# Berg effect and onset of hollow Cu6Sn5 rods

## Statement

A flat, circular end facet of radius $a$ grows at the uniform rate $v$ into a liquid half-space. The crystal is richer in solute than the liquid. Under premises 1 to 4 below, the liquid at the rim of the facet is richer in solute than the liquid at its centre by

$$
\delta \equiv C(a)-C(0)=\left(1-\frac{2}{\pi}\right)\frac{v\,(C_p-C_L)\,a}{D}. \tag{1}
$$

This difference is the Berg effect. Let $S_a=C(a)-C_L$ be the supersaturation at the rim, and let $\beta_m$ be the largest kinetic coefficient that the facet can reach by tilting slightly. Under premise 5 the facet can advance uniformly if and only if

$$
\delta\le\delta_k,\qquad \delta_k=S_a-\frac{v}{\beta_m}. \tag{2}
$$

When $\delta>\delta_k$, the centre cannot keep pace with the rim. This is the onset of hollowing.

If the step sources at the rim obey $v=kS_a^2$ (premise 6), the onset radius follows from the supersaturation $S_\infty$ far from the rod. With $s=kS_\infty/\beta_m<1$,

$$
a_c=\frac{D}{(1-2/\pi)(C_p-C_L)\,\beta_m}\left[\frac{\pi+\sqrt{\pi^2-8(\pi-2)s}}{2(\pi-2)s}-1\right]. \tag{3}
$$

Uniform advance is possible for $a\le a_c$ and impossible for $a>a_c$. At fixed $D$, $C_p$, $C_L$, $k$ and $\beta_m$, the radius $a_c$ falls as $S_\infty$ rises.

## Conventions and premises

$C$ is the atomic fraction of Cu. Its values are $C_p$ in the crystal, $C_L$ in liquid at equilibrium with the crystal, and $C_\infty$ in the liquid far from the rod. The supersaturation is $S=C-C_L$, so $S_\infty=C_\infty-C_L$. The liquid occupies $z>0$, the facet is the disc $r<a$ at $z=0$, and $D$ is the diffusion coefficient of Cu in the liquid.

1. **Equal atom densities and no flow.** Crystal and liquid contain the same number of atoms per volume, and the liquid is at rest. The atom density then cancels from every solute balance, and atomic fractions can serve as concentrations.

2. **Half-space geometry.** The facet lies flush in a plane that takes up no solute outside the disc. The facet's own slopes are small enough for the diffusion field to be that of a flat disc.

3. **Slow advance.** The Péclet number $\mathrm{Pe}=va/D$ is small, and the result is taken to leading order in it. During the diffusion time $a^2/D$ the facet moves by $va^2/D=\mathrm{Pe}\,a$. There is therefore a time interval, $a^2/D\ll t\ll a/v$, in which the field can become steady while the facet moves by a small fraction of its radius. The steady field obeys Laplace's equation.

4. **Small supersaturation.** The ratio $\varepsilon=S_\infty/(C_p-C_L)$ is small, and the result is taken to leading order in it.

5. **Facet kinetics.** The local growth rate is $\beta S$. The coefficient $\beta$ depends continuously on the local slope of the facet, because the slope sets the density of steps. As the slope grows from its value at the rim, $\beta$ takes every value from $v/S_a$ up to a maximum $\beta_m$. Steps start at the rim, run inward and annihilate at the centre, where the surface may form a shallow cone. The rate at the centre means the limit $r\to0$.

6. **Step sources.** At the rim $v=kS_a^2$ with constant $k>0$. This premise is needed for equation (3) and not for equations (1) and (2).

## Proof of the concentration difference

### Solute balance at the facet

In a time $\mathrm dt$ the facet turns a liquid layer of thickness $v\,\mathrm dt$ into crystal. Per unit area, the solute content of this layer must rise by $v\,(C_p-C)\,\mathrm dt$, where $C$ is the local liquid value. Diffusion from the liquid supplies it:

$$
D\,\frac{\partial C}{\partial z}\bigg|_{z=0}=v\,(C_p-C).
$$

If $C$ lies between $C_L$ and $C_\infty$, replacing it by $C_L$ on the right changes the flux by at most the fraction $\varepsilon$ of its new value. By premise 4 the flux into the facet is thus the constant

$$
q=v\,(C_p-C_L). \tag{4}
$$

### Field of a uniformly absorbing disc

Define the depletion $w=C_\infty-C$. It must satisfy

$$
\nabla^2w=0\quad(z>0),\qquad w\to0\ \text{at infinity},
$$

$$
-D\,\frac{\partial w}{\partial z}\bigg|_{z=0}=
\begin{cases}q,&r<a\\ 0,&r>a.\end{cases}
$$

The solution is a sum over the area elements of the disc,

$$
w(P)=\frac{q}{2\pi D}\int_{\text{disc}}\frac{\mathrm dA'}{\rho}, \tag{5}
$$

where $\rho$ is the distance from the element to the field point $P$. Each condition can be checked:

- The function $1/\rho$ is harmonic for $z>0$ and vanishes at infinity, so $w$ has both properties.
- Differentiation gives
$$
-D\,\frac{\partial w}{\partial z}=\frac{q}{2\pi}\int_{\text{disc}}\frac{z\,\mathrm dA'}{\rho^3}=\frac{q}{2\pi}\,\Omega ,
$$
where $\Omega$ is the solid angle under which the disc is seen from $P$. As $P$ approaches an interior point of the disc, $\Omega\to2\pi$ and the flux tends to $q$. As $P$ approaches the plane outside the disc, $\Omega\to0$ and the flux vanishes.

The continuous solution is unique. The difference of two solutions has zero normal derivative on the plane, so its even reflection is harmonic in all space. It also vanishes at infinity, and by Liouville's theorem it is zero.

### Depletion across the facet

Let $P$ lie on the facet at distance $r\le a$ from the centre. Use polar coordinates $(\rho,\varphi)$ about $P$, with $\varphi$ measured from the outward radial direction. The area element is $\rho\,\mathrm d\rho\,\mathrm d\varphi$, and the factor $\rho$ cancels the denominator in (5). The integral becomes

$$
\int_{\text{disc}}\frac{\mathrm dA'}{\rho}=\int_0^{2\pi}\rho_m(\varphi)\,\mathrm d\varphi,
$$

where $\rho_m$ is the distance from $P$ to the rim in the direction $\varphi$. The law of cosines gives

$$
\rho_m^2+2r\rho_m\cos\varphi+r^2=a^2,
$$

and the non-negative root is

$$
\rho_m=-r\cos\varphi+\sqrt{a^2-r^2\sin^2\varphi}.
$$

The cosine integrates to zero over a full turn. The square root contributes equally in each of the four quadrants. Hence

$$
\int_{\text{disc}}\frac{\mathrm dA'}{\rho}=4a\,E\!\left(\frac{r^2}{a^2}\right),\qquad
E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\;\mathrm d\varphi,
$$

and the concentration on the facet is

$$
C(r)=C_\infty-\frac{2qa}{\pi D}\,E\!\left(\frac{r^2}{a^2}\right). \tag{6}
$$

The integrand of $E$ decreases with $m$ for every $\varphi>0$. Therefore $C(r)$ rises steadily from the centre to the rim. The end values are

$$
E(0)=\frac{\pi}{2},\qquad E(1)=\int_0^{\pi/2}\cos\varphi\,\mathrm d\varphi=1,
$$

so that

$$
C(0)=C_\infty-\frac{qa}{D},\qquad C(a)=C_\infty-\frac{2}{\pi}\frac{qa}{D}. \tag{7}
$$

Subtracting these two values and inserting (4) gives equation (1).

## Proof of the onset condition

Uniform advance requires $\beta S=v$ at every point, or

$$
\beta(r)=\frac{v}{S(r)} .
$$

At the rim this coefficient is $v/S_a$. If $S(0)>0$, the required coefficient grows inward and is largest at $r=0$, since $S(r)$ falls towards the centre. Two cases follow.

- If $S(0)>0$ and $v/S(0)\le\beta_m$, every required coefficient lies between $v/S_a$ and $\beta_m$. By premise 5 a suitable slope exists at each radius, and the facet advances uniformly.
- If $v>\beta_mS(0)$, no slope gives the centre the rate $v$. In the field of uniform advance the centre grows more slowly than the rim, and a depression starts to deepen.

The dividing condition is $v\le\beta_mS(0)$. With $S(0)=S_a-\delta$ it reads

$$
\delta\le S_a-\frac{v}{\beta_m},
$$

which is equation (2). The right-hand side is the concentration difference that facet kinetics can compensate.

## Proof of the onset radius

Equation (2) contains $v$ and $S_a$, which themselves depend on $a$. Premise 6 closes the system. Insert $q=kS_a^2(C_p-C_L)$ into the rim value in (7):

$$
S_a+\frac{2}{\pi}\,\frac{k\,(C_p-C_L)\,a}{D}\,S_a^2=S_\infty. \tag{8}
$$

Introduce the dimensionless quantities

$$
x=\frac{kS_a}{\beta_m},\qquad s=\frac{kS_\infty}{\beta_m},\qquad A=\frac{a}{\ell},\qquad
\ell=\frac{D}{(1-2/\pi)(C_p-C_L)\beta_m}.
$$

Multiplying (8) by $k/\beta_m$ gives

$$
x+\frac{2}{\pi-2}\,A\,x^2=s. \tag{9}
$$

The left side increases with both $x$ and $A$. At fixed $s$, the solution $x$ therefore falls steadily from $s$ towards zero as the facet widens.

Next, write (2) in the same variables. Since $v=\beta_m^2x^2/k$, multiplication of (2) by $k/\beta_m$ gives $Ax^2\le x-x^2$. Multiply this by $2/(\pi-2)$ and replace the left side by $s-x$ from (9):

$$
s-x\le\frac{2}{\pi-2}\,(x-x^2).
$$

Collecting terms yields

$$
2x^2-\pi x+(\pi-2)s\le0. \tag{10}
$$

The roots of the quadratic are

$$
x_\pm=\frac{\pi\pm\sqrt{\pi^2-8(\pi-2)s}}{4}.
$$

For $s<1$ the radicand exceeds $\pi^2-8\pi+16=(4-\pi)^2$, so both roots are real and the square root exceeds $4-\pi$. It follows that $x_+>1$. Since $x\le s<1<x_+$, condition (10) reduces to $x\ge x_-$.

At $x=s$ the quadratic equals $2s(s-1)<0$, which shows that $x_-<s$. A sufficiently small facet thus satisfies the condition. Because $x$ falls steadily with $A$, there is one crossing, $x=x_-$, and wider facets violate the condition.

At the crossing (2) is an equality, so $A=1/x_--1$. Rationalising the denominator gives

$$
\frac1{x_-}=\frac{4}{\pi-\sqrt{\pi^2-8(\pi-2)s}}
=\frac{\pi+\sqrt{\pi^2-8(\pi-2)s}}{2(\pi-2)s},
$$

and $a_c=\ell\,(1/x_--1)$ is equation (3). The root $x_-$ increases with $s$, so $a_c$ decreases with $s$. This proves the stated effect of supersaturation. $\blacksquare$

## Illustration: a Cu6Sn5 rod in Sn-0.7Cu enriched by pad dissolution

Consider a model rod with facet radius 10 µm. Two liquids are compared: the original solder with 0.7 % Cu by mass, and the same solder after pad dissolution has raised its Cu content to 0.9 % by mass. In both cases the stated content is the far-field value.

The model uses these assumed parameters:

- Cu content of the liquid at equilibrium with the crystal: 0.6 % by mass
- diffusion coefficient: $D=$ 3 × 10⁻⁹ m²/s
- source coefficient: $k=$ 600 mm/s
- maximum kinetic coefficient: $\beta_m=$ 5 mm/s

Both kinetic coefficients refer to supersaturation expressed as an atomic fraction.

**Step 1: compositions.** A mass fraction $W$ of Cu corresponds to the atomic fraction

$$
C=\frac{W/m_{\mathrm{Cu}}}{W/m_{\mathrm{Cu}}+(1-W)/m_{\mathrm{Sn}}},
$$

with $m_{\mathrm{Cu}}=$ 63.546 amu and $m_{\mathrm{Sn}}=$ 118.71 amu. This gives $C_L=$ 1.12 at.%. The formula Cu6Sn5 gives $C_p=6/11$, so $C_p-C_L=$ 0.534.

**Step 2: onset radius.** The length scale is $\ell=$ 3.09 µm. Equation (3) then gives $a_c$ for each liquid.

**Step 3: state of the given rod.** With $b=2k(C_p-C_L)a/(\pi D)$, the positive root of (8) is

$$
S_a=\frac{\sqrt{1+4bS_\infty}-1}{2b}.
$$

The rate $v=kS_a^2$ and equations (1) and (2) complete the table.

| Quantity | Original solder | Enriched solder |
|---|---|---|
| $S_\infty$ (at.%) | 0.185 | 0.553 |
| $s=kS_\infty/\beta_m$ | 0.222 | 0.664 |
| onset radius $a_c$ (µm) | 33.2 | 7.29 |
| $S_a$ at the given rod (at.%) | 0.107 | 0.221 |
| uniform rate $v$ (µm/s) | 0.686 | 2.93 |
| Berg difference $\delta$ (at.%) | 0.0444 | 0.190 |
| compensable difference $\delta_k$ (at.%) | 0.0932 | 0.162 |
| $\mathrm{Pe}=va/D$ | 0.00229 | 0.00977 |
| $\varepsilon=S_\infty/(C_p-C_L)$ | 0.00346 | 0.0104 |

In the original solder $\delta<\delta_k$, and the model facet can advance uniformly. In the enriched solder $\delta>\delta_k$. There the rate in the last column would require 2.93 µm/s at the centre, while the largest rate available in that field is $\beta_mS(0)=$ 1.57 µm/s. The centre falls behind the rim, and hollowing starts.

The enrichment lowers the model's onset radius from 33.2 µm to 7.29 µm. The given radius of 10 µm lies between these values, so the same rod passes from uniform advance to the onset of hollowing through the added copper alone.

The Cu content far from the rod is varied in the plot of the onset radius $a_c$ from equation (3), with the equilibrium content held at 0.6 % by mass, $D=$ 3 × 10⁻⁹ m²/s, $k=$ 600 mm/s and $\beta_m=$ 5 mm/s. Facets on or below the curve can advance uniformly, and those above it cannot. The curve falls steeply at first and then flattens, crossing the radius of the given rod between the two marked liquids.

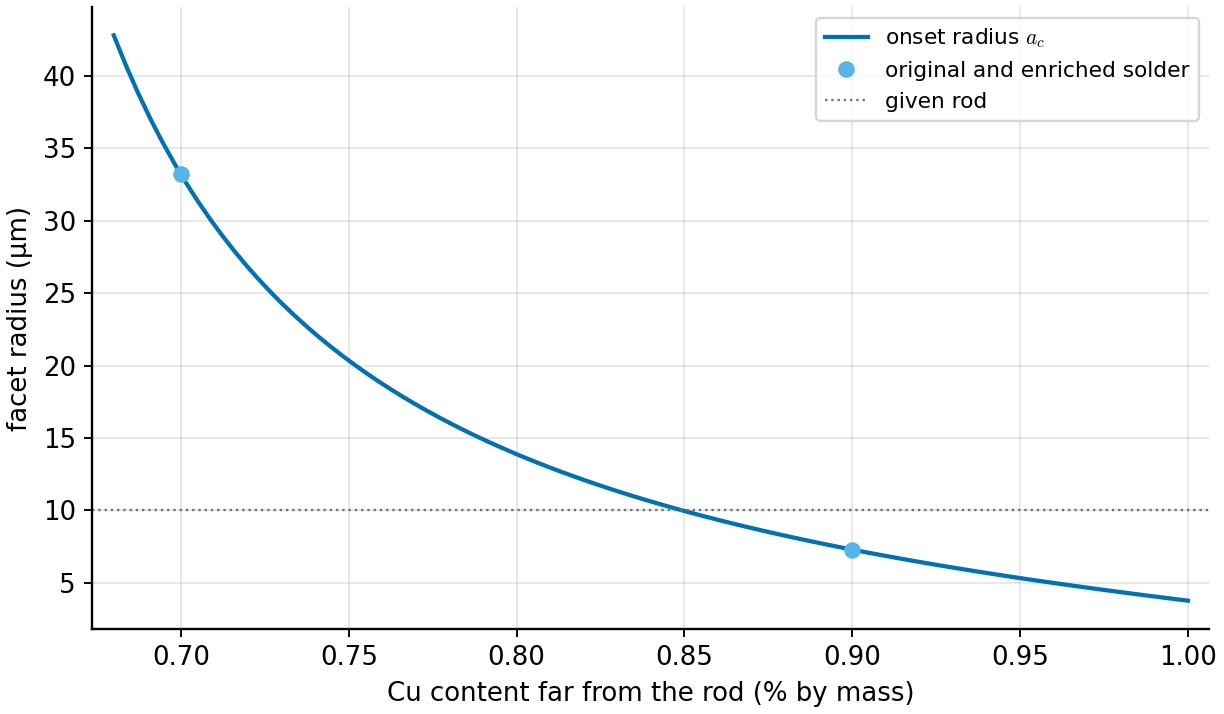

